# How does the Dudarev DFT+U energy follow from the Hartree–Fock energy, and what does it give for Ce³⁺ at an oxygen vacancy in CeO₂?

## Question

In the problem below, I don't see how two parameters $U$ and $J$ collapse into one. Also, when I add the $+U$ energy to my eigenvalue sum, I don't recover the total energy of the localised state. What is the correct bookkeeping?

> CeO₂ has the fluorite structure with lattice constant $a$ = 5.411 Å (compiled value, Stimac 2024), so an oxygen site has four Ce neighbours, $a/\sqrt2$ = 3.83 Å apart. Count them as Ce⁴⁺ ($4f^0$). Removing a neutral O atom leaves two electrons, and a site that takes one becomes Ce³⁺ ($4f^1$).
>
> Model the four sites as two independent pairs, each holding one spin-up electron. The nuclei are fixed, and one $4f$ orbital per site takes part. These orbitals are orthonormal and have zero on-site energy. The uncorrected density functional is represented by a hopping element $-t$ within each pair, with no further dependence on the occupations. The assumed parameters are $U$ = 5 eV, $J$ = 0.5 eV and $t$ = 0.3 eV.
>
> (a) Derive the $+U$ correction from the spherically averaged Hartree–Fock energy and the fully localised double counting.
>
> (b) Find the potential and the total energy in terms of the eigenvalue sum.
>
> (c) Find the site occupations in the model, and the energy gained per vacancy relative to equal sharing.
>
> (d) Recover that energy from the eigenvalues.

## Answer

The eigenvalue sum already contains the expectation value of the $+U$ potential, which has to be removed before the $+U$ energy is added. Parts (a) and (b) derive both quantities for a general $f$ shell.

### Conventions

Take collinear spins $\sigma$ and seven fixed orthonormal $4f$ orbitals $|m\rangle$ on each Ce site. Kohn–Sham states $\psi_{k\sigma}$ with occupations $0\le f_{k\sigma}\le1$ define the site's occupation matrix

$$n^\sigma_{mm'}=\sum_k f_{k\sigma}\langle m|\psi_{k\sigma}\rangle\langle\psi_{k\sigma}|m'\rangle .$$

It is Hermitian, with eigenvalues $0\le\lambda_{m\sigma}\le1$. Write $N_\sigma=\operatorname{Tr}n^\sigma$ and $N=N_\uparrow+N_\downarrow$. The total energy is the uncorrected energy $E_0$ plus, for each site, $E_U=E_{\rm HF}-E_{\rm dc}$.

### (a) The functional

In the orbitals that diagonalise each $n^\sigma$, the on-site Hartree–Fock energy is

$$E_{\rm HF}=\frac12\sum_\sigma\sum_{m,m'}U_{mm'}\lambda_{m\sigma}\lambda_{m',-\sigma}+\frac12\sum_\sigma\sum_{m\ne m'}(U_{mm'}-J_{mm'})\lambda_{m\sigma}\lambda_{m'\sigma}.$$

Here $U_{mm'}$ and $J_{mm'}$ are the direct and exchange integrals of the two orbitals concerned. The same-spin term with $m=m'$ is absent because $U_{mm}=J_{mm}$.

Spherical averaging is the approximation of replacing each coefficient by its mean over the shell:

$$U=\frac1{7^2}\sum_{m,m'}U_{mm'},\qquad U-J=\frac1{7\cdot6}\sum_{m\ne m'}(U_{mm'}-J_{mm'}).$$

The vanishing $m=m'$ terms can be included in the second sum. Both sums are then traces over two-particle states, so $U$ and $J$ do not depend on the choice of orbitals within the shell.

Every opposite-spin pair now costs $U$, and every same-spin pair costs $U-J$. Using

$$\sum_{m\ne m'}\lambda_{m\sigma}\lambda_{m'\sigma}=N_\sigma^2-\operatorname{Tr}(n^\sigma n^\sigma)$$

and $N^2=N_\uparrow^2+N_\downarrow^2+2N_\uparrow N_\downarrow$, we obtain

$$E_{\rm HF}=\frac U2N^2-\frac J2\sum_\sigma N_\sigma^2-\frac{U-J}2\sum_\sigma\operatorname{Tr}(n^\sigma n^\sigma).\tag{1}$$

In the fully localised limit each $\lambda_{m\sigma}$ is 0 or 1, so $\operatorname{Tr}(n^\sigma n^\sigma)=N_\sigma$ and (1) becomes

$$E_{\rm dc}=\frac U2N(N-1)-\frac J2\sum_\sigma N_\sigma(N_\sigma-1).\tag{2}$$

The double-counting premise is that (2) represents the on-site interaction already contained in $E_0$, at fractional occupations too. Subtracting (2) from (1) cancels the terms in $N^2$ and $N_\sigma^2$ and leaves the linear term $(U-J)N/2$. Since $N=\sum_\sigma\operatorname{Tr}n^\sigma$,

$$\boxed{E_U=\frac{U_{\rm eff}}2\sum_\sigma\operatorname{Tr}\left(n^\sigma-n^\sigma n^\sigma\right)},\qquad U_{\rm eff}=U-J.\tag{3}$$

This is the Dudarev functional, and here $U_{\rm eff}$ = 4.50 eV. Each eigenvalue contributes $U_{\rm eff}\lambda(1-\lambda)/2$, which is zero for an empty or full orbital and positive in between.

### (b) Potential and eigenvalue sum

Varying (3) gives $\delta E_U=\sum_\sigma\operatorname{Tr}(V^\sigma\delta n^\sigma)$, with

$$V^\sigma_{mm'}=U_{\rm eff}\left(\tfrac12\delta_{mm'}-n^\sigma_{mm'}\right).\tag{4}$$

The Kohn–Sham Hamiltonian therefore gains the operator $\sum_{m,m'}|m\rangle V^\sigma_{mm'}\langle m'|$ on each site. It shifts a full orbital by $-U_{\rm eff}/2$ and an empty one by $+U_{\rm eff}/2$.

Through this operator, each site contributes $\sum_\sigma\operatorname{Tr}(V^\sigma n^\sigma)$ to the sum of occupied eigenvalues. To replace that contribution by $E_U$, we must add

$$C=E_U-\sum_\sigma\operatorname{Tr}(V^\sigma n^\sigma)=+\frac{U_{\rm eff}}2\sum_\sigma\operatorname{Tr}(n^\sigma n^\sigma).\tag{5}$$

The linear terms have cancelled, and the quadratic ones combine as $-\tfrac12+1=\tfrac12$.

The same replacement applies to the Hartree and exchange-correlation energy $E_{\rm Hxc}$, whose potential is $v^\sigma_{\rm Hxc}$. At self-consistency, with spin densities $\rho_\sigma$ and the constant nuclear repulsion omitted,

$$E=\sum_{k,\sigma}f_{k\sigma}\varepsilon_{k\sigma}+E_{\rm Hxc}-\sum_\sigma\int v^\sigma_{\rm Hxc}\,\rho_\sigma\,d^3r+\sum_{\rm sites}C.\tag{6}$$

### (c) The vacancy model

For one pair, write the site occupations as $n_{1,2}=(1\pm p)/2$. With relative phase $\varphi$ between the two amplitudes, the hopping energy is $-2t\sqrt{n_1n_2}\cos\varphi$, which is lowest at $\varphi=0$. Each site has one nonzero occupation eigenvalue at most, and $n_i(1-n_i)=(1-p^2)/4$.

With $s=\sqrt{1-p^2}$, so that $0\le s\le1$, equation (3) gives

$$E_{\rm pair}=-ts+\frac{U_{\rm eff}}4s^2=\frac{U_{\rm eff}}4\left(s-\frac{2t}{U_{\rm eff}}\right)^2-\frac{t^2}{U_{\rm eff}}.\tag{7}$$

For $U_{\rm eff}\le2t$ the minimum lies at $s=1$, which is equal sharing. For $U_{\rm eff}>2t$ it lies at

$$s=\frac{2t}{U_{\rm eff}},\qquad p=\pm\sqrt{1-\frac{4t^2}{U_{\rm eff}^2}},\qquad E_{\rm pair}=-\frac{t^2}{U_{\rm eff}}.\tag{8}$$

The two signs correspond to the electron choosing either site, and we take $p>0$.

Our $U_{\rm eff}$ exceeds the threshold $2t$ = 0.60 eV. Equation (8) gives $p$ = 0.9911, hence

$n_1$ = 0.9955 and $n_2$ = 0.0045.

Each pair thus holds one Ce³⁺ and one Ce⁴⁺, to within one percent of an electron. Equal sharing has energy $-t+U_{\rm eff}/4$ per pair, so the two pairs together gain

$$\Delta E=2\left(-t+\frac{U_{\rm eff}}4+\frac{t^2}{U_{\rm eff}}\right)=\frac{(U_{\rm eff}-2t)^2}{2U_{\rm eff}}.$$

For the model vacancy,

$\Delta E$ = (3.90 eV)² / (2 × 4.50 eV) = **1.69 eV**.

### (d) The same energy from the eigenvalues

With the potential (4), the Hamiltonian of a pair and its eigenvalues are

$$H=\begin{pmatrix}-U_{\rm eff}\,p/2&-t\\-t&U_{\rm eff}\,p/2\end{pmatrix},\qquad\varepsilon_\pm=\pm W,\qquad W=\sqrt{t^2+\frac{U_{\rm eff}^2p^2}4}.$$

The projector on the occupied lower state is $\tfrac12(1-H/W)$. Its diagonal elements give $n_1-n_2=U_{\rm eff}\,p/(2W)$, and self-consistency requires this to equal $p$.

One solution is $p=0$, with $W=t$. The other has $W=U_{\rm eff}/2$, which reproduces (8). Localisation therefore widens the splitting between the occupied and empty levels from 0.60 eV to 4.50 eV.

The model has no $E_{\rm Hxc}$ terms, so (6) reduces to $E_{\rm pair}=\varepsilon_-+C_1+C_2$, where

$$C_1+C_2=\frac{U_{\rm eff}}2\left(n_1^2+n_2^2\right)=\frac{U_{\rm eff}}4\left(1+p^2\right).$$

In the localised state this is $U_{\rm eff}/2-t^2/U_{\rm eff}$. Adding $\varepsilon_-=-U_{\rm eff}/2$ returns $-t^2/U_{\rm eff}$, in agreement with (8).

| Energy per pair (eV) | Equal sharing | Localised |
|---|---|---|
| Hopping energy | -0.300 | -0.040 |
| $E_U$ of both sites | 1.125 | 0.020 |
| **Total from (7)** | 0.825 | -0.020 |
| Eigenvalue $\varepsilon_-$ | -0.300 | -2.250 |
| $C_1+C_2$ | 1.125 | 2.230 |
| **Total from (6)** | 0.825 | -0.020 |

Adding $E_U$ instead of $C$ to the eigenvalue leaves an extra $\sum_{\rm sites}\operatorname{Tr}(Vn)=-U_{\rm eff}\,p^2/2$ in the energy of each pair. This error vanishes for equal sharing and is −2.21 eV in the localised state, so it would raise the apparent gain per vacancy to 6.11 eV. With $C$, the eigenvalue route gives 1.69 eV, the same as the direct minimisation.

The energy gain per vacancy is plotted against $U_{\rm eff}$ at fixed $t$ = 0.3 eV, with either $C$ or $E_U$ added to the eigenvalues. Below the threshold $2t$ = 0.60 eV the electrons are shared equally and both curves are zero. Above it, adding $E_U$ overstates the gain by $U_{\rm eff}\,p^2$, an error that grows with $U_{\rm eff}$ and reaches 4.42 eV at the model value of 4.50 eV.

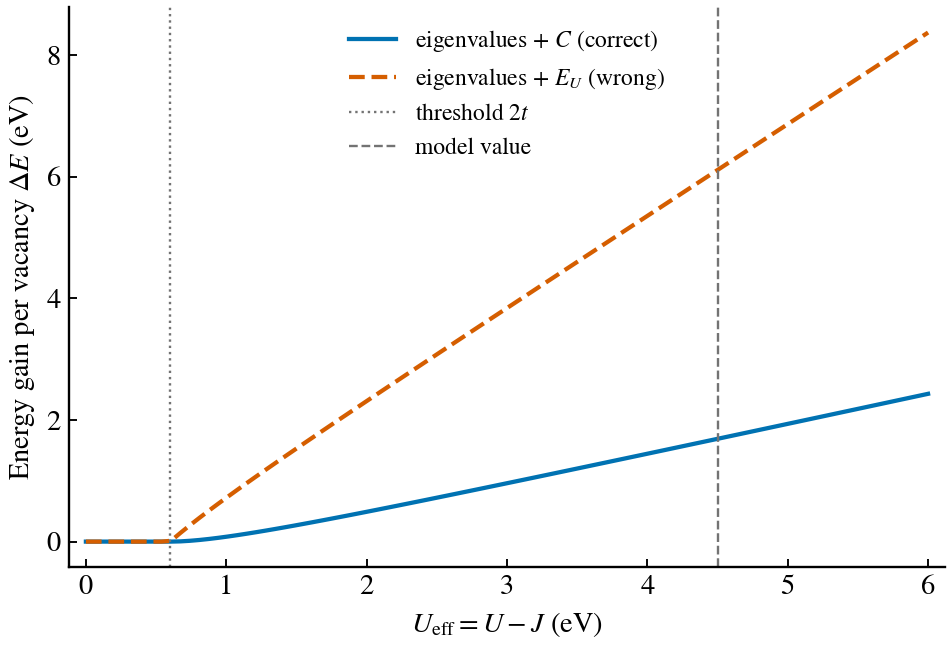

